One charge sheet and the blocking-voltage tolerance of a gallium oxide drift layer

This guide finds how far the blocking voltage of an epitaxial layer moves when its thickness and its doping miss their targets. The model has a single sheet of charge and two field values. At each line marked PREDICT, cover the text below it and commit to an answer first.

1. The layer and its conventions

A β-Ga₂O₃ drift layer grown by halide vapour phase epitaxy has the thickness W = 10 µm and a uniform net concentration N of ionised donors. Depth x runs from the blocking contact at x = 0 to the heavily doped substrate at x = W. F(x) is the magnitude of the electric field, which points from the layer towards the contact. The elementary charge q is positive, and ε is the permittivity along the growth direction.

The premises are:

- The problem is one-dimensional and the layer is fully depleted.
- The contact and the substrate take no voltage and the built-in potential is set to zero, so the blocking voltage V is the integral of F from 0 to W.
- The blocking limit is reached when F(0) equals a critical field E. This E is the same for every layer compared, whatever its W and N.
- The field is still positive where it meets the substrate. This is the punch-through condition.

Gauss's law gives dF/dx = −qN/ε. At the blocking limit the field therefore falls in a straight line from E to E − qNW/ε. Define

u = qNW/(εE).

The field at the substrate is E(1 − u), so u is the fraction of the critical field that the donors take away. Punch-through means u < 1.

2. Shrink the doping to one sheet

Replace the donors spread through the layer by one thin sheet that holds all of them. Its areal density is NW. With no sheet at all, the field would be E everywhere and V = EW would contain no N. One sheet is thus the smallest number that can show a doping error.

Put the sheet at the depth sW, with s between 0 and 1. The fraction s stays fixed when the thickness changes.

PREDICT: Does V rise or fall as the sheet moves towards the substrate?

It rises. Gauss's law makes the field drop by qNW/ε at the sheet, so the field is E above it and E(1 − u) below it. Moving the sheet deeper extends the high-field part. Adding the two parts gives

V = E·sW + E(1 − u)·(1 − s)W = EW[1 − (1 − s)u].

A sheet at the substrate, s = 1, costs no voltage. A sheet just below the contact, s → 0, costs the full amount EWu.

PREDICT: Which s reproduces the voltage of the uniformly doped layer?

Integrate the straight-line field of the uniform layer:

V = ∫₀ᵂ (E − qNx/ε) dx = EW − qNW²/(2ε) = EW(1 − u/2).

The two expressions agree for every u when 1 − s = 1/2. The sheet belongs at mid-depth, s = 1/2.

The smallest model is now complete. It has two slabs of thickness W/2, with the field E in the upper one and E(1 − u) in the lower one:

V = (W/2)E + (W/2)E(1 − u) = EW(1 − u/2).

3. Put numbers in

Take an assumed critical field E = 5 × 10⁶ V/cm, an assumed donor concentration N = 10¹⁶ cm⁻³ and an assumed relative permittivity of 10. The voltages and percentages that follow belong to this model layer.

The sheet holds NW = 1.00 × 10¹³ donors per cm², and u = 0.362. This is below 1, so the layer is in punch-through.

Upper slab: field 5 × 10⁶ V/cm, voltage 2500 V.
Lower slab: field 3.19 × 10⁶ V/cm, voltage 1595 V.
Total: V = 4095 V.

4. Let the thickness and the doping drift

Let the grown layer have the thickness W(1 + w) and the concentration N(1 + n). Here w = dW/W and n = dN/N are the relative errors, with their signs. The sheet stays at mid-depth and its areal density follows the product NW.

PREDICT: A thicker layer adds length over which voltage can drop, but it also adds donors. Which effect wins in punch-through?

Differentiate V = EW − qNW²/(2ε) with respect to W at fixed N:

∂V/∂W = E − qNW/ε = E(1 − u).

This is positive for u < 1, so the added length wins. The derivative equals the field in the lower slab, which is also the field at the substrate of the uniform layer.

With respect to N at fixed W,

∂V/∂N = −qW²/(2ε).

More donors lower the voltage. Multiply the first derivative by W/V and the second by N/V, and use V = EW(1 − u/2). The result is

dV/V = A·dW/W − B·dN/N,

A = (1 − u)/(1 − u/2),
B = (u/2)/(1 − u/2).

A is the thickness weight and B is the doping weight. For the model layer A = 0.779 and B = 0.221. A thickness error of one percent moves the voltage more than a doping error of one percent.

5. A rule hidden in the two weights

PREDICT: What is A + B?

The numerators add up to 1 − u + u/2 = 1 − u/2, which is the common denominator. Hence

A + B = 1.

The two weights share a fixed total, and u decides the split. Since B = u/(2 − u), the doping weight grows with u and the thickness weight shrinks by the same amount. They are equal when 1 − u = u/2, which gives u = 2/3.

Which error matters more, the one in thickness or the one in doping, at a given field fraction u? The plot shows A and B over the whole punch-through range; they depend on u alone, so no other parameter has to be held fixed. The model layer, at u = 0.362, lies to the left of the crossing, where the thickness weight is the larger one.

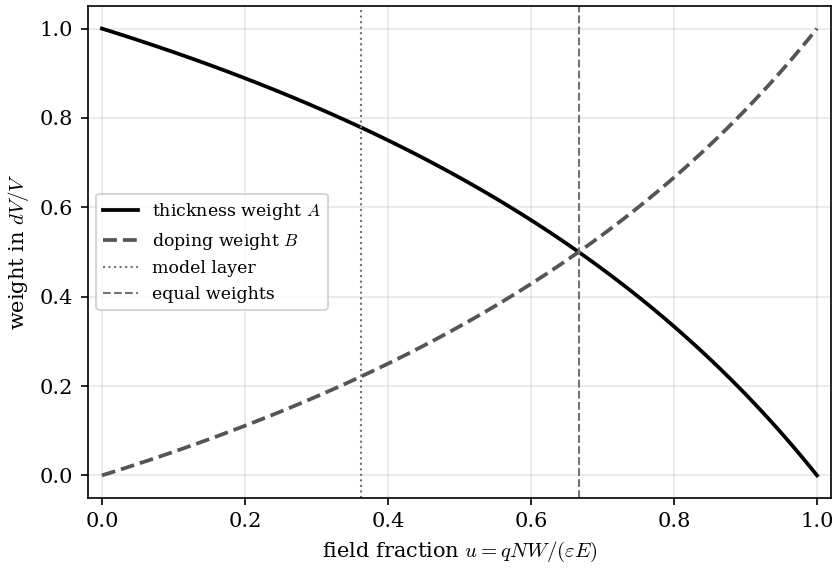

u = 0:    A = 1,    B = 0
u = 1/2:  A = 2/3,  B = 1/3
u = 2/3:  A = 1/2,  B = 1/2
u → 1:    A → 0,    B → 1

The last line joins on to the uniform layer with u > 1. There the field reaches zero at the depth εE/(qN), which is less than W. The voltage is the area of a triangle, V = εE²/(2qN). It does not contain W, and it gives dV/V = −dN/N. These are the weights 0 and 1 found at the edge of punch-through.

6. Compare the sheet with the uniform layer

The sheet model and the uniform layer have the same V as a function of W, N and E. Every derivative of V is therefore the same too, and so are A and B.

PREDICT: Do the two models also agree on the potential inside the layer?

They do not. Let D(x) be the voltage dropped between the contact and depth x in the sheet model, minus the same quantity in the uniform layer. Integrating the two fields gives

D(x) = qNx²/(2ε) for x ≤ W/2,
D(x) = qN(W − x)²/(2ε) for x ≥ W/2.

The difference vanishes at both ends and is largest at mid-depth, where it equals EWu/8. For the model layer this is 226 V. The sheet model gives the terminal voltage of the uniform layer, but not its internal potential.

Adding sheets shows how the two pictures connect. Cut the layer into M equal cells and put a sheet of areal density NW/M in the middle of each. Sheet number j sits at the depth (j − 1/2)W/M. It lowers the field over the remaining distance to the substrate, so it costs the voltage

(qNW/(Mε))·W·[1 − (j − 1/2)/M].

PREDICT: How does the total cost depend on M?

The sum of the square brackets over j = 1 to M is M − M/2 = M/2. The total cost is qNW²/(2ε), and M has dropped out. One sheet, two sheets and a thousand sheets give the same V. Meanwhile the field staircase departs from the straight line by at most half a step, qNW/(2Mε). This tends to zero as M grows, so the staircase turns into the field of the uniform layer while the voltage stays put.

7. Errors of finite size

The weights A and B came from derivatives. The model is simple enough to keep everything. Replace W by W(1 + w) and N by N(1 + n) in V, then divide by the old V:

V′/V = (1 + w)[1 − (u/2)(1 + w)(1 + n)]/(1 − u/2).

Multiply out and collect the terms:

V′/V − 1 = A·w − B·n − B·(w² + 2wn + w²n).

The first two terms are the tolerance rule. The last bracket is everything the rule drops. The identity holds as long as the altered layer is also in punch-through, which requires u(1 + w)(1 + n) < 1.

PREDICT: A layer comes out 4 % too thin and 10 % too heavily doped. Do the two errors cancel or add?

They add. A negative w and a positive n both lower V. The altered layer has u = 0.382, so it is still in punch-through.

Loss from thickness, first order: 3.12 %
Loss from doping, first order: 2.21 %
Sum of the two: 5.33 %
Loss from the two-slab voltage of the altered layer: 5.19 %

The altered layer blocks 3883 V. The first-order rule overstates the loss here because the product 2wn is negative and outweighs w² + w²n. The dropped terms then add a small positive amount to V′/V.

8. Where did the thickness error come from?

So far w and n were free to vary separately. The growth process can tie them together. Suppose the layer grows at the rate r for the time t, and J donors are built in per unit area and unit time. Then

W = rt, N = J/r, NW = Jt.

Consider two ways to end up 4 % too thin.

Case 1: the growth time is too short, while r and J are on target. N is unchanged, so n = 0.
Case 2: the growth rate is too low, while t and J are on target. The same donors are packed into a thinner layer, so N rises and NW is unchanged.

PREDICT: Which case loses more voltage?

In case 2 the sheet keeps its areal density, so u keeps its value. Then V = EW(1 − u/2) is proportional to W, and

V′/V = 1 + w.

The relative voltage error equals the relative thickness error for every u below 1 and for errors of any size. To first order this is the rule A + B = 1 at work: n = −w, so dV/V = (A + B)w = w.

For the model layer, case 1 loses 3.15 % and case 2 loses 4 %. The slow growth rate costs more because it raises the concentration as it thins the layer. A thickness reading alone does not fix the voltage error. It takes the concentration as well, or knowledge of which growth variable moved.

9. Turn the rule round: how thin may the layer be?

A specification allows a voltage loss of τ = 5 %, and the concentration is known to be 10 % too high. How much thinning is left?

First order: the doping error uses up B·n of the allowance. The rest is divided by the thickness weight:

allowed thinning = (τ − B·n)/A = 3.58 %.

PREDICT: The first-order rule overstated the loss for a thin, heavily doped layer. Will the full model allow more thinning or less?

It allows more. Write z = 1 + w for the thickness ratio. Setting V′/V = 1 − τ gives a quadratic equation:

z − kz² = p, with k = (u/2)(1 + n) and p = (1 − τ)(1 − u/2).

Its solutions are z = [1 ± √(1 − 4kp)]/(2k). The altered layer has the field fraction u(1 + n)z = 2kz. Punch-through requires this to be below 1, which selects the minus sign:

z = [1 − √(1 − 4kp)]/(2k) = 0.9625.

The allowed thinning is 3.75 %.

10. Two problems with answers

Problem 1. Double the concentration N of the model layer and keep W, E and ε. Which weight is now the larger one?

Answer. The field fraction doubles to u = 0.724. This is above 2/3 and below 1, so the layer is still in punch-through and the doping weight has overtaken the thickness weight. The values are A = 0.433 and B = 0.567.

Problem 2. Return to the original N. The layer is 4 % too thin. Which doping error would restore the target voltage?

Answer. To first order, A·w = B·n, so n = A·w/B. The concentration must be lower than its target by 14.1 %. For the full model, set V′ = V and solve for n:

1 + n = (w + u/2)/[(u/2)(1 + w)²].

With w negative this gives a concentration 15.5 % below target. The required doping correction is larger than the thickness error because B is smaller than A.

Summary

For a fully depleted, uniformly doped layer in punch-through at a fixed critical field,

dV/V = [(1 − u)/(1 − u/2)]·dW/W − [(u/2)/(1 − u/2)]·dN/N, with u = qNW/(εE) < 1.

One sheet of areal density NW at mid-depth gives the same voltage and the same two weights. The weights add up to 1, and they are equal at u = 2/3.